\section*{Two reactive gases on one sputter target}

A metal target is sputtered by ions while two diatomic gases, labelled 1 and 2, supply atoms that bind to its surface. Five quantities describe the contest.
\begin{itemize}
\item $\theta_i$ is the fraction of surface sites that hold an atom of gas $i$. A site holds one atom or none, so the bare fraction is $\theta_0=1-\theta_1-\theta_2$.
\item $F_i$ is the number of molecules of gas $i$ that strike the target per area and time.
\item $\alpha_i$ is the probability that a molecule of gas $i$ striking bare metal splits and leaves both atoms on bare sites.
\item $J$ is the number of ions that strike the target per area and time, spread evenly over the sites.
\item $Y_i$ is the mean number of atoms of gas $i$ removed per ion that strikes a site holding such an atom.
\end{itemize}

The premises are these. A molecule that strikes an occupied site returns to the gas, so neither gas replaces the other. The capture probability of a molecule is $\alpha_i\theta_0$, with the first power of $\theta_0$. Sputtering is the one loss of bound atoms, and removed atoms do not come back. The ions themselves deliver no reactive atoms. Partial pressures, gas temperature and ion energy are held fixed, and $\alpha_i$ and $Y_i$ are constants that do not depend on the coverages.

At each \textbf{Pause}, cover the lines below it and write down your prediction before you read on.

\section*{Problem 1: From pressure to flux}

Gas $i$ is ideal, at rest and in equilibrium at temperature $T$, with partial pressure $p_i$ and molecular mass $m_i$. Find $F_i$ and the ratio $F_1/F_2$. Evaluate both fluxes for O$_2$ at 0.002 Pa and N$_2$ at 0.02 Pa, with $T$ equal to 300 K.

\subsection*{Solution}

Let $v$ be the velocity component towards the target and $n_i$ the number density. Molecules with $v>0$ reach the surface at a rate proportional to $v$, so the Maxwell distribution gives
\begin{equation}
F_i=n_i\sqrt{\frac{m_i}{2\pi k_BT}}\int_0^\infty v\,e^{-m_iv^2/(2k_BT)}\,dv
=n_i\sqrt{\frac{k_BT}{2\pi m_i}} .
\end{equation}

\textbf{Pause.} At equal pressure and temperature, which molecule strikes more often, the light one or the heavy one?

Insert $n_i=p_i/(k_BT)$:
\begin{equation}
F_i=\frac{p_i}{\sqrt{2\pi m_ik_BT}},\qquad
\frac{F_1}{F_2}=\frac{p_1}{p_2}\sqrt{\frac{m_2}{m_1}} .
\label{flux}
\end{equation}
The light molecule strikes more often, because equal pressure and temperature mean equal density, and the mean speed falls as $m_i^{-1/2}$.

With molecular masses of 31.998 amu for O$_2$ and 28.014 amu for N$_2$, the fluxes are 53.8 and 575 molecules per nm$^2$ and second. Their ratio, oxygen to nitrogen, is 0.0936, while the pressure ratio is 0.100.

\section*{Problem 2: One gas alone}

Switch gas 2 off. Find the steady coverage $\theta_1$ and express it through a single dimensionless number.

\subsection*{Solution}

Count atoms, not molecules. A captured molecule delivers two atoms, so the surface gains $2\alpha_1F_1(1-\theta_1)$ atoms per area and time. Ions strike occupied sites at the rate $J\theta_1$ and remove $JY_1\theta_1$ atoms per area and time.

\textbf{Pause.} The gain falls with coverage and the loss rises with it. How many crossing points can the two straight lines have between $\theta_1=0$ and $\theta_1=1$?

There is one. At $\theta_1=0$ the gain is positive and the loss is zero; at $\theta_1=1$ the roles are exchanged. Equating the two gives
\begin{equation}
2\alpha_1F_1(1-\theta_1)=JY_1\theta_1 .
\end{equation}
Divide by $JY_1$ and define, for either gas,
\begin{equation}
b_i=\frac{2\alpha_iF_i}{JY_i} .
\label{bdef}
\end{equation}
Then $b_1(1-\theta_1)=\theta_1$, and
\begin{equation}
\theta_1=\frac{b_1}{1+b_1}\qquad\mbox{(gas 1 alone)} .
\label{single}
\end{equation}
The number $b_i$ compares two extreme rates: the atom gain of a fully bare target, and the atom loss of a target fully covered by gas $i$. When they are equal, $b_i=1$ and half of the sites are occupied.

\section*{Problem 3: Both gases together}

Admit both gases. Find $\theta_1$, $\theta_2$ and $\theta_0$, and find how $\theta_1$ responds when $b_2$ is raised at fixed $b_1$.

\subsection*{Solution}

\textbf{Pause.} A tempting guess is that each gas keeps the coverage it had alone. Test it with $b_1=b_2=2$.

The guess gives $2/3$ for each gas and a total of $4/3$, which exceeds the number of sites. In general, the two single-gas coverages add up to more than one when
\begin{equation}
\frac{b_1}{1+b_1}+\frac{b_2}{1+b_2}>1
\quad\Longleftrightarrow\quad b_1b_2>1 ,
\end{equation}
as multiplication by $(1+b_1)(1+b_2)$ shows. The gases must share the bare metal, so the factor $1-\theta_1$ in the gain has to become $\theta_0=1-\theta_1-\theta_2$. The two balances are
\begin{equation}
2\alpha_1F_1\theta_0=JY_1\theta_1,\qquad
2\alpha_2F_2\theta_0=JY_2\theta_2 .
\label{balances}
\end{equation}

\textbf{Pause.} You could solve these as two linear equations for $\theta_1$ and $\theta_2$. Which third quantity makes the work shorter?

It is the bare fraction. In terms of $\theta_0$, each balance reads
\begin{equation}
\theta_i=b_i\theta_0 .
\label{share}
\end{equation}
All fractions add up to one, hence $\theta_0(1+b_1+b_2)=1$ and
\begin{equation}
\theta_0=\frac{1}{1+b_1+b_2},\qquad
\theta_i=\frac{b_i}{1+b_1+b_2} .
\label{main}
\end{equation}
For $b_2=0$ this returns the single-gas result (\ref{single}). For $b_1=b_2=2$ each gas holds $2/5$ of the sites and $1/5$ stays bare.

The response to the competitor follows by differentiation:
\begin{equation}
\frac{\partial\theta_1}{\partial b_2}
=-\frac{b_1}{(1+b_1+b_2)^2}=-\theta_1\theta_0 .
\end{equation}
It is negative although gas 2 removes no atom of gas 1. Gas 2 occupies bare sites, and each site it holds is closed to gas 1. Sputtering meanwhile continues to remove gas 1, so $\theta_1$ settles at a lower value.

\section*{Problem 4: What the ion flux can and cannot change}

Vary $J$ at fixed $F_i$, $\alpha_i$ and $Y_i$. Find how each coverage and the ratio $\theta_1/\theta_2$ respond.

\subsection*{Solution}

\textbf{Pause.} Suppose gas 1 is hard to sputter and gas 2 is easy to sputter. Does a stronger ion flux shift the balance between them?

Collect the quantities that do not contain $J$ in
\begin{equation}
g_i=\frac{2\alpha_iF_i}{Y_i},\qquad b_i=\frac{g_i}{J} .
\end{equation}
The coverages (\ref{main}) become
\begin{equation}
\theta_i=\frac{g_i}{J+g_1+g_2},\qquad
\theta_0=\frac{J}{J+g_1+g_2} .
\label{jform}
\end{equation}
Both coverages fall as $J$ grows, and the bare fraction rises. Their common denominator cancels in the ratio:
\begin{equation}
\frac{\theta_1}{\theta_2}=\frac{g_1}{g_2}
=\frac{\alpha_1F_1Y_2}{\alpha_2F_2Y_1} .
\label{ratio}
\end{equation}
The ratio does not depend on the ion flux. The difference in yields does favour the gas that is hard to sputter, but it does so through $Y_2/Y_1$, which has the same value at every $J$. The factor 2 cancels as well, because both molecules are diatomic.

\textbf{Pause.} What becomes of the ratio as $J$ tends to zero and the bare metal disappears?

Equation (\ref{jform}) gives $\theta_i\to g_i/(g_1+g_2)$. The surface fills completely, yet the steady ratio is still $g_1/g_2$. This is the limit of steady states at $J>0$: each steady state still exchanges its atoms, however slowly, and the exchange sets the ratio.

With equation (\ref{flux}), the ratio can be written in terms of pressures:
\begin{equation}
\frac{\theta_1}{\theta_2}
=\frac{p_1}{p_2}\,\frac{\alpha_1}{\alpha_2}\,\frac{Y_2}{Y_1}\sqrt{\frac{m_2}{m_1}} .
\label{pratio}
\end{equation}

\section*{Problem 5: What leaves the target}

Let $E_i$ be the number of atoms of gas $i$ sputtered from the target per area and time. Find $E_1/E_2$ in the steady state.

\subsection*{Solution}

\textbf{Pause.} Will the ratio of emitted atoms equal the ratio of coverages?

By definition $E_i=JY_i\theta_i$, so each coverage is weighted with its yield:
\begin{equation}
\frac{E_1}{E_2}=\frac{Y_1}{Y_2}\,\frac{\theta_1}{\theta_2}
=\frac{\alpha_1F_1}{\alpha_2F_2} .
\label{emission}
\end{equation}
The yields have dropped out. The balances (\ref{balances}) show why: in a steady state the target emits exactly the reactive atoms that it captures, and both gases are captured by the same bare area. A gas with a low yield builds up coverage until its emission matches its capture.

The surface and the emitted flux therefore have different ratios whenever $Y_1\neq Y_2$. Neither ratio depends on $J$. The separate emissions do:
\begin{equation}
E_i=2\alpha_iF_i\theta_0=2\alpha_iF_i\,\frac{J}{J+g_1+g_2} ,
\end{equation}
which rises with $J$ towards the limit $2\alpha_iF_i$, the capture rate of a bare target.

\section*{Problem 6: How a bare target reaches the steady state}

A bare target is exposed to both gases and to the ions at time $t=0$. Let $\sigma$ be the number of sites per area. Find the coverage ratio at the very start, and show that the target approaches the steady state (\ref{main}).

\subsection*{Solution}

Measure time by the ion dose per site, $D=Jt/\sigma$. Gain minus loss, divided by $J$, gives
\begin{equation}
\frac{d\theta_i}{dD}=a_i(1-\theta_1-\theta_2)-Y_i\theta_i,\qquad
a_i=\frac{2\alpha_iF_i}{J} .
\label{ode}
\end{equation}

\textbf{Pause.} At the start there is nothing to sputter away except metal. Which factor of the steady ratio must then be missing?

The yields are missing. To first order in $D$ the coverages are $\theta_i=a_iD$, so the ratio starts at
\begin{equation}
\lim_{D\to0}\frac{\theta_1}{\theta_2}=\frac{a_1}{a_2}
=\frac{\alpha_1F_1}{\alpha_2F_2} .
\label{early}
\end{equation}
It has to change by the factor $Y_2/Y_1$ on the way to the steady value (\ref{ratio}).

For the approach, let $u_i$ be the deviation of $\theta_i$ from its steady value. Subtracting the steady balance from equation (\ref{ode}) leaves
\begin{equation}
\frac{d}{dD}\left(\begin{array}{c}u_1\\u_2\end{array}\right)
=-M\left(\begin{array}{c}u_1\\u_2\end{array}\right),\quad
M=\left(\begin{array}{cc}a_1+Y_1&a_1\\a_2&a_2+Y_2\end{array}\right).
\end{equation}
The determinant is $\det M=a_1Y_2+a_2Y_1+Y_1Y_2$, which is positive, and the trace is positive too. The discriminant of the characteristic polynomial is
\begin{equation}
(\mathrm{tr}\,M)^2-4\det M=(a_1+Y_1-a_2-Y_2)^2+4a_1a_2>0 .
\end{equation}
Both eigenvalues are thus real, and their positive product and positive sum make both of them positive. Every deviation decays, so at fixed fluxes the steady state is reached from any starting coverage.

\textbf{Pause.} Is there a case in which the ratio keeps one value from the first moment on?

Equations (\ref{ratio}) and (\ref{early}) agree when $Y_1=Y_2=Y$. Try $\theta_i=a_is(D)$ in equation (\ref{ode}). Both lines reduce to
\begin{equation}
\frac{ds}{dD}=1-(a_1+a_2+Y)s,\qquad
s=\frac{1-e^{-(a_1+a_2+Y)D}}{a_1+a_2+Y} ,
\end{equation}
with $s(0)=0$. For equal yields the ratio is therefore $a_1/a_2$ at every dose $D>0$.

\section*{Problem 7: A tantalum target in O$_2$/N$_2$}

A Ta target for resistor films runs in the O$_2$/N$_2$ mixture of Problem 1. Singly charged argon ions carry a current density of 50 A/m$^2$ to the target; electrons emitted by the target are not counted in it. The sticking probabilities are assumed to be 0.8 for oxygen and 0.3 for nitrogen, and the yields are assumed to be 0.3 for oxygen and 0.6 for nitrogen. The results are those of this model target. Find the coverages, then double the ion flux at fixed ion energy and partial pressures.

\subsection*{Solution}

Dividing the current density by the elementary charge gives $J$ as 312 ions per nm$^2$ and second. Equation (\ref{bdef}) then gives $b_{\mathrm O}$ as 0.919 and $b_{\mathrm N}$ as 1.84.

\textbf{Pause.} The oxygen pressure is 0.100 of the nitrogen pressure. Is the coverage ratio larger or smaller than that?

Alone, oxygen would hold 0.479 of the sites and nitrogen 0.648. These add up to more than one, so the competition cannot be ignored. The shared result (\ref{main}) and its version at doubled ion flux are:

\begin{center}
\begin{tabular}{lcc}
\hline
 & $J$ & $2J$\\
\hline
$\theta_{\mathrm O}$ & 0.244 & 0.193\\
$\theta_{\mathrm N}$ & 0.490 & 0.387\\
$\theta_0$ & 0.266 & 0.420\\
$\theta_{\mathrm O}/\theta_{\mathrm N}$ & 0.499 & 0.499\\
\hline
\end{tabular}
\end{center}

The coverage ratio is larger than the pressure ratio. In equation (\ref{pratio}) the sticking factor is 2.67, the yield factor is 2 and the mass factor is 0.936. The first two favour oxygen and outweigh the third. Doubling the ion flux bares more metal but leaves the ratio where it was.

The fractions of surface sites that hold oxygen, hold nitrogen or stay bare are plotted on a logarithmic scale against the ion current density, with the partial pressures fixed at 0.002 Pa of O$_2$ and 0.02 Pa of N$_2$, and with the temperature, sticking probabilities and yields unchanged. As the ion current grows, the bare fraction rises and both coverages fall. The oxygen and nitrogen curves keep the same vertical distance throughout, which on this scale means a constant ratio $\theta_{\mathrm O}/\theta_{\mathrm N}$.

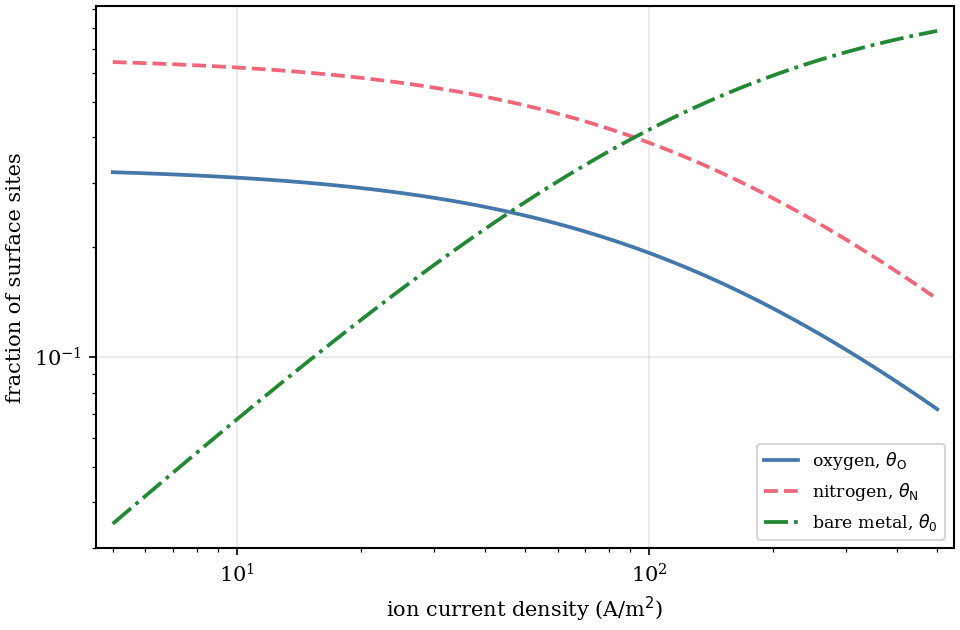

The start from a bare target, obtained from equation (\ref{ode}) at the original $J$, shows the yield factor at work:

\begin{center}
\begin{tabular}{lccc}
\hline
Ions per site & $\theta_{\mathrm O}$ & $\theta_{\mathrm N}$ & $\theta_{\mathrm O}/\theta_{\mathrm N}$\\
\hline
limit 0 & 0 & 0 & 0.250\\
0.1 & 0.0254 & 0.100 & 0.253\\
1 & 0.140 & 0.475 & 0.294\\
5 & 0.223 & 0.507 & 0.439\\
steady & 0.244 & 0.490 & 0.499\\
\hline
\end{tabular}
\end{center}

\section*{Problem 8: An oxygen limit for the resistor process}

For the same model target, the sputtered flux may contain at most 0.05 oxygen atoms per nitrogen atom. The nitrogen pressure stays at 0.02 Pa. Find the highest permitted oxygen pressure and the coverages at that limit. Decide whether a higher ion flux at fixed ion energy would relax the limit.

\subsection*{Solution}

\textbf{Pause.} The limit concerns emitted atoms. Which of the assumed parameters will the pressure limit not contain?

It will not contain the yields, by equation (\ref{emission}). Write $r$ for the permitted ratio $E_{\mathrm O}/E_{\mathrm N}$ and use the flux ratio (\ref{flux}):
\begin{equation}
p_{\mathrm O}^{\max}=r\,p_{\mathrm N}\,
\frac{\alpha_{\mathrm N}}{\alpha_{\mathrm O}}
\sqrt{\frac{m_{\mathrm O}}{m_{\mathrm N}}} .
\end{equation}
This is 4.01 × 10⁻⁴ Pa, or 0.0200 of the nitrogen pressure. The 0.002 Pa of Problem 7 lies above the limit: there the emitted ratio is 0.250.

The surface itself is richer in oxygen than the emitted flux, since
\begin{equation}
\frac{\theta_{\mathrm O}}{\theta_{\mathrm N}}
=r\,\frac{Y_{\mathrm N}}{Y_{\mathrm O}} ,
\end{equation}
which equals 0.100. At the limit the coverages are 0.0609 for oxygen and 0.609 for nitrogen, with 0.330 of the sites bare.

\textbf{Pause.} An operator proposes to raise the ion flux in order to clean the oxygen off. What do you answer?

The oxygen coverage would fall, and the nitrogen coverage would fall by the same factor. The ratio on the surface and the ratio in the emitted flux would both stay as they are, so the pressure limit would not move. Within the model, at fixed sticking probabilities and gas temperature, the emitted ratio is set by the ratio of the partial pressures.